## Question

A planar radio-frequency discharge burns between electrodes at $x=0$ and $x=d$ in a gas at pressure $p$ and temperature $T$. The voltage across the gap is $V_0\cos(2\pi f t)$.

(a) Show that for every $k>0$ the change

$$d\to kd,\qquad p\to p/k,\qquad f\to f/k$$

at fixed $V_0$, $T$, gas composition and surface coefficients leaves particle energies and $E/p$ unchanged, and multiplies charged-particle densities and current densities by $1/k^2$.

(b) Deduce which inputs a surrogate model of the discharge needs.

(c) Show that ion-ion recombination breaks the law, and find the input that it adds.

(d) Evaluate the breaking for a model oxygen discharge of low density.

## Premises and conventions

**P1. Geometry and field.** All quantities depend on $x$, the velocity $\mathbf v$ and the time $t$. The field is electrostatic, $E=-\partial\phi/\partial x$, and there is no magnetic field. With $\phi(0,t)=0$ and $\phi(d,t)=V_0\cos(2\pi ft)$,

$$\int_0^d E\,dx=-V_0\cos(2\pi f t). \tag{1}$$

**P2. Charged particles.** Species $s$ has charge $q_s$, mass $m_s$ and distribution $F_s(x,\mathbf v,t)$, normalised so that its density is $n_s=\int F_s\,d^3v$. It obeys the Boltzmann equation

$$\frac{\partial F_s}{\partial t}+v_x\frac{\partial F_s}{\partial x}+\frac{q_s}{m_s}E\,\frac{\partial F_s}{\partial v_x}=C_s, \tag{2}$$

and the field obeys Poisson's equation

$$\varepsilon_0\frac{\partial E}{\partial x}=\sum_s q_s n_s. \tag{3}$$

**P3. Volume reactions.** The neutral gas is ideal and uniform, with density $N=p/(k_BT)$ and fixed composition. Each volume reaction is a single-step collision of one charged particle with one particle of this gas. Hence

$$C_s=N\Big[\sum_r\int P_{sr}(\mathbf v,\mathbf u)F_r(x,\mathbf u,t)\,d^3u-\kappa_s(\mathbf v)F_s(x,\mathbf v,t)\Big]. \tag{4}$$

The functions $P_{sr}$ (gain) and $\kappa_s$ (loss) contain the cross sections and the thermal motion of the gas. They depend on velocities, $T$ and composition, but not on $N$, $x$ or $t$. Elastic scattering, excitation, ionisation, attachment, charge exchange and detachment by gas particles have this form.

**P4. Surfaces.** Particles leave an electrode in immediate response to arriving particles. At $x=0$, for $v_x>0$,

$$v_xF_s(0,\mathbf v,t)=\sum_r\int_{u_x<0}R_{sr}(\mathbf v,\mathbf u)\,|u_x|\,F_r(0,\mathbf u,t)\,d^3u, \tag{5}$$

and the mirrored condition holds at $x=d$. The coefficients $R_{sr}$ describe reflection and secondary emission. They depend on velocities, but not on field or density.

**P5. Uniqueness, used in parts (b) and (c).** For each set of inputs there is one sustained periodic state.

## (a) The similarity law

### Finding the exponents

Mark the second discharge by a prime and compare the two at corresponding points and times,

$$x'=kx,\qquad t'=kt,\qquad \mathbf v'=\mathbf v .$$

Velocities are kept because lengths and times grow by the same factor. Try

$$F_s'(x',\mathbf v,t')=k^{-a}F_s(x,\mathbf v,t),\qquad E'(x',t')=k^{-b}E(x,t). \tag{6}$$

*Voltage.* Since $dx'=k\,dx$,

$$\int_0^{kd}E'\,dx'=k^{1-b}\int_0^dE\,dx .$$

A fixed voltage amplitude requires $b=1$. The right-hand side is then $-V_0\cos(2\pi ft)=-V_0\cos\!\big(2\pi (f/k)\,t'\big)$, so the second discharge is driven at $f'=f/k$.

*Poisson's equation.* The left side of (3) acquires the factor $k^{-b-1}=k^{-2}$, because $\partial/\partial x'=k^{-1}\partial/\partial x$. The right side acquires $k^{-a}$. Hence $a=2$.

### Checking the Boltzmann equation

With $a=2$ and $b=1$ the three terms on the left of (2) become

$$\frac{\partial F_s'}{\partial t'}=k^{-3}\frac{\partial F_s}{\partial t},\qquad
v_x\frac{\partial F_s'}{\partial x'}=k^{-3}v_x\frac{\partial F_s}{\partial x},\qquad
\frac{q_s}{m_s}E'\frac{\partial F_s'}{\partial v_x}=k^{-3}\frac{q_s}{m_s}E\frac{\partial F_s}{\partial v_x}.$$

The bracket in (4) is linear in the distributions and acts on velocities alone, so it acquires $k^{-2}$. Therefore

$$C_s'=\frac{N'}{N}\,k^{-2}\,C_s .$$

If $N'=N/k$, the right side also carries $k^{-3}$, and the common factor cancels. At fixed $T$ this condition is $p'=p/k$.

### Checking the surfaces

Both sides of (5) are linear in the distributions, and $R_{sr}$ and the velocities are unchanged. Both sides acquire $k^{-2}$, so the condition is preserved. The same holds at the other electrode, which now lies at $x'=kd$.

All equations and boundary conditions are satisfied. The map (6) with $a=2$, $b=1$ thus turns each solution for $(V_0,p,d,f)$ into a solution for $(V_0,p/k,kd,f/k)$. A state of period $1/f$ becomes one of period $k/f$.

### Consequences for the observables

*Densities.* Integration of $F_s'$ over velocity gives $n_s'=n_s/k^2$.

*Current densities.* The conduction current density is $j=\sum_sq_s\int v_xF_s\,d^3v$, so $j'=j/k^2$. The displacement current density follows the same rule:

$$\varepsilon_0\frac{\partial E'}{\partial t'}=\varepsilon_0\,k^{-1}k^{-1}\frac{\partial E}{\partial t}.$$

The total current density therefore scales as $1/k^2$.

*Energies.* The mean energy

$$\bar\varepsilon_s=\frac{\int\frac12m_sv^2F_s\,d^3v}{\int F_s\,d^3v}$$

is unchanged, because $k^{-2}$ cancels between numerator and denominator. The same cancellation leaves every normalised energy distribution unchanged, including that of the ions arriving at an electrode.

*Reduced field.* $E'/p'=(E/k)/(p/k)=E/p$ at corresponding points and times.

This proves part (a) under P1 to P4.

## (b) Inputs of the surrogate

The products and quotients

$$p'd'=pd,\qquad f'/p'=f/p$$

are invariant. Conversely, let two discharges share $V_0$, $pd$ and $f/p$. Put $k=d_2/d_1$. Equality of $pd$ gives $p_2=p_1/k$, and equality of $f/p$ then gives $f_2=f_1/k$. The two discharges are therefore partners under the similarity map.

Let $Q$ be an output that acquires the factor $k^{-w}$. By P5 it is a function of the inputs, and part (a) states

$$Q\big(V_0,\,p/k,\,kd,\,f/k\big)=k^{-w}\,Q(V_0,p,d,f). \tag{7}$$

Choose a fixed reference pressure $p_0$ and set $k=p/p_0$. Then $p/k=p_0$, $kd=pd/p_0$ and $f/k=p_0f/p$, so that

$$Q(V_0,p,d,f)=\Big(\frac{p}{p_0}\Big)^{w}G\!\left(V_0,\;pd,\;\frac fp\right),\qquad
G\equiv Q\Big(V_0,\,p_0,\,\frac{pd}{p_0},\,\frac{p_0f}{p}\Big). \tag{8}$$

| Output | $w$ | Quantity to be learned |
|---|---|---|
| mean energies, normalised energy distributions | 0 | the output itself |
| electric field | 1 | $E/p$ |
| charged densities, current densities | 2 | $n_s/p^2$, $j/p^2$ |

The surrogate needs $pd$ and $f/p$ in place of $p$, $d$ and $f$, together with $V_0$ if the voltage is varied. Four inputs become three. For outputs with $w\neq0$ the pressure enters through the known prefactor in (8), which is applied after the surrogate has been evaluated. Outputs resolved in space and time take the further arguments $x/d$ and $ft$, which are invariant too.

## (c) Ion-ion recombination

Let positive ions ($+$) and negative ions ($-$) neutralise each other in binary collisions. The Boltzmann equation of the positive ions gains the term

$$-L_+,\qquad L_+=F_+(x,\mathbf v,t)\int\beta(|\mathbf v-\mathbf u|)\,F_-(x,\mathbf u,t)\,d^3u, \tag{9}$$

where $\beta$ is the relative speed times the recombination cross section. The negative ions gain the corresponding term with the signs exchanged.

### Proof of the breaking

The term contains two charged-particle distributions and no gas density. Under (6) it acquires $k^{-2}k^{-2}=k^{-4}$, whereas all other terms acquire $k^{-3}$. Suppose that $F_s$ solves the equations with recombination. The other terms, collected on the left, then equal $-L_+$, and after the map they equal $-k^{-3}L_+$. The second discharge requires them to equal $-k^{-4}L_+$. Both statements hold together if

$$\left(k^{-3}-k^{-4}\right)L_+=0 .$$

For $k\neq1$ this forces $L_+=0$. Wherever recombination takes place, the scaled state is not a solution.

### The additional input

Write $\beta=\lambda\beta_1$ with a fixed function $\beta_1$ and a dimensionless strength $\lambda$. If $\lambda$ is also changed to $k\lambda$, the recombination term acquires $k\cdot k^{-4}=k^{-3}$ and the map is restored. Equation (7) is then replaced by

$$Q(V_0,\,p/k,\,kd,\,f/k,\,k\lambda)=k^{-w}Q(V_0,p,d,f,\lambda).$$

Setting $k=p/p_0$ as before gives

$$Q=\Big(\frac p{p_0}\Big)^wG\!\left(V_0,\;pd,\;\frac fp,\;p\lambda\right).$$

For a given gas $\lambda$ is fixed, so the fourth argument is the pressure itself. With recombination the surrogate again has four inputs: $V_0$, $pd$, $f/p$ and $p$.

## (d) Illustration: a model oxygen discharge

### Negative-ion balance

Integrate the Boltzmann equation of the negative ions over velocity. The field term vanishes because $F_-$ vanishes at large velocity, and scattering conserves particles. With rate coefficients $K_a$ for attachment of electrons to the gas, $K_d$ for detachment by the gas and $K_r$ for recombination,

$$\frac{\partial n_-}{\partial t}+\frac{\partial\Gamma_-}{\partial x}=K_aNn_e-K_dNn_--K_rn_+n_- ,$$

where $\Gamma_-$ is the negative-ion flux. The model assumes a core with uniform and steady densities, one positive-ion species, quasineutrality $n_+=n_e+n_-$, and no negative-ion flux through the core boundary. The left side, integrated over the core, is then zero.

Let $\alpha=n_-/n_e$. Division by $K_dNn_e$ gives

$$\alpha+h\,\alpha(1+\alpha)=\alpha_0,\qquad \alpha_0=\frac{K_a}{K_d},\qquad h=\frac{K_rn_e}{K_dN}. \tag{10}$$

This is the quadratic $h\alpha^2+(1+h)\alpha-\alpha_0=0$. Its constant term is negative, so it has one positive root. Multiplying numerator and denominator of the root formula by the conjugate expression gives

$$\alpha=\frac{2\alpha_0}{1+h+\sqrt{(1+h)^2+4h\alpha_0}} . \tag{11}$$

For $h\to0$ this tends to $\alpha_0$, which is the same in both discharges of a similarity pair, as the similarity law demands. By (10), recombination accounts for the share

$$S=\frac{h\alpha(1+\alpha)}{\alpha_0}=1-\frac{\alpha}{\alpha_0}$$

of the negative-ion loss.

### The test

Suppose that the similarity law held for discharges 1 and 2 with $d_2=kd_1$. Normalised velocity distributions, and with them $K_a$, $K_d$ and $K_r$, would be equal in both. The electron densities would obey $n_{e2}=n_{e1}/k^2$, and $\alpha_2=\alpha_1$ would follow. But $N_2=N_1/k$, so

$$h_2=\frac{K_r\,n_{e1}/k^2}{K_d\,N_1/k}=\frac{h_1}{k}.$$

The left side of (10) increases with $\alpha$ and with $h$. For $k>1$ the smaller $h_2$ therefore requires $\alpha_2>\alpha_1$, which contradicts the supposition. The mismatch is evaluated below at the similarity value of $n_e$ and with equal rate coefficients.

### Numbers

Take $k=$ 4 and a gas temperature of 300 K, with equal voltage amplitudes. The assumed model parameters are:

- $K_a=$ 3 × 10⁻¹¹ cm³/s
- $K_d=$ 5 × 10⁻¹² cm³/s
- $K_r=$ 10⁻⁷ cm³/s
- $n_{e1}=$ 1.6 × 10¹⁰ cm⁻³

The electron density of discharge 2 is set to its similarity value. Equation (11) then gives the values of $\alpha$.

| Quantity | Discharge 1 | Discharge 2 |
|---|---|---|
| $p$ (Pa) | 40 | 10 |
| $d$ (cm) | 1.5 | 6 |
| $f$ (MHz) | 54.24 | 13.56 |
| $pd$ (Pa m) | 0.600 | 0.600 |
| $f/p$ (MHz/Pa) | 1.36 | 1.36 |
| $N$ (cm⁻³) | 9.66 × 10¹⁵ | 2.41 × 10¹⁵ |
| $n_e$ (cm⁻³) | 1.6 × 10¹⁰ | 1.00 × 10⁹ |
| $h$ | 0.0331 | 0.00828 |
| $\alpha$ | 5.00 | 5.69 |
| $n_-$ (cm⁻³) | 8.01 × 10¹⁰ | 5.69 × 10⁹ |
| $S$ (%) | 16.6 | 5.25 |

Without recombination both discharges would have $\alpha=\alpha_0=$ 6. With it, the ratio of negative-ion densities is

$n_{-2}/n_{-1}=$ 0.0710, whereas the similarity law requires $1/k^2=$ 0.0625.

The negative-ion density of discharge 2 exceeds its similarity value by 13.6 %. The two discharges share $V_0$, $pd$ and $f/p$, so a surrogate with these three inputs assigns them the same $\alpha$ and cannot reproduce this difference. If $K_r$ in discharge 2 is replaced by $kK_r$, then $h_2=h_1$ and the difference vanishes, in agreement with part (c).

How does the departure from the similarity law depend on the scale factor $k$? The figure shows $\alpha$ in discharge 2 from (11), with discharge 1, the gas temperature and the rate coefficients held at the values above and $n_{e2}$ at its similarity value. The curve starts at $\alpha_1$ for $k=1$ and rises towards $\alpha_0$, so that for $k>1$ the excess of negative ions grows with $k$ but stays below 19.9 %.

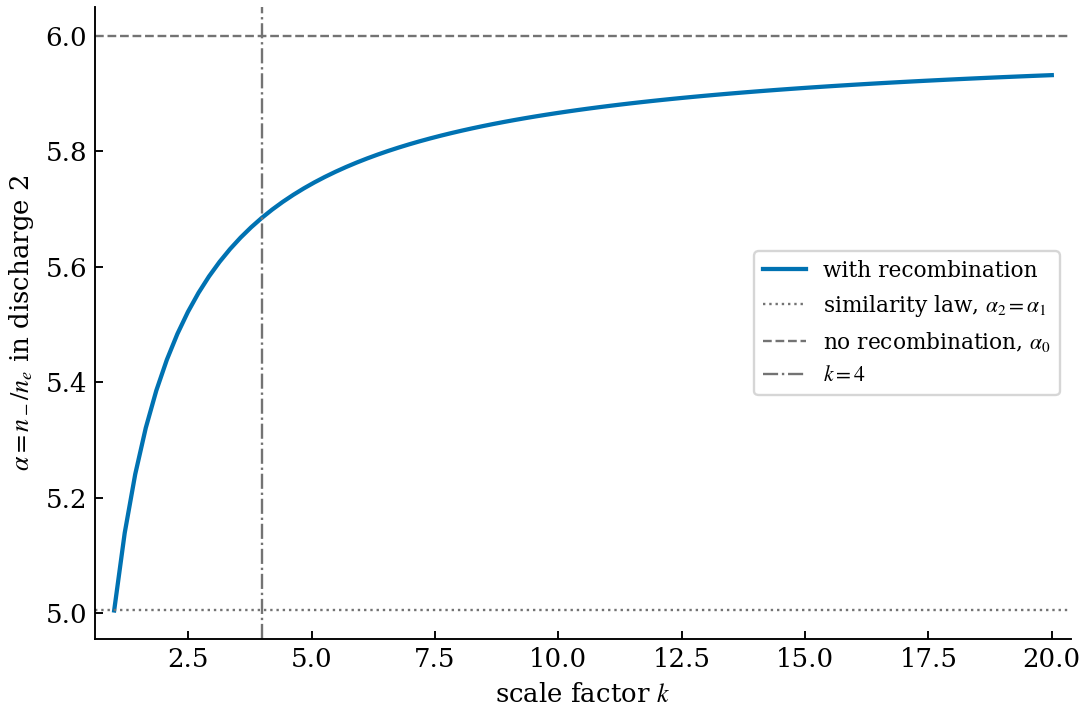

**Result.** Under P1 to P4, the scaling $(d,p,f)\to(kd,p/k,f/k)$ preserves energies and $E/p$ and multiplies charged densities and current densities by $1/k^2$. With P5, a surrogate then needs $V_0$, $pd$ and $f/p$. Ion-ion recombination adds $p$ as a separate input; in the model oxygen discharge, with $n_e$ at its similarity value, the negative-ion density of discharge 2 exceeds the value scaled from discharge 1 by the percentage found above.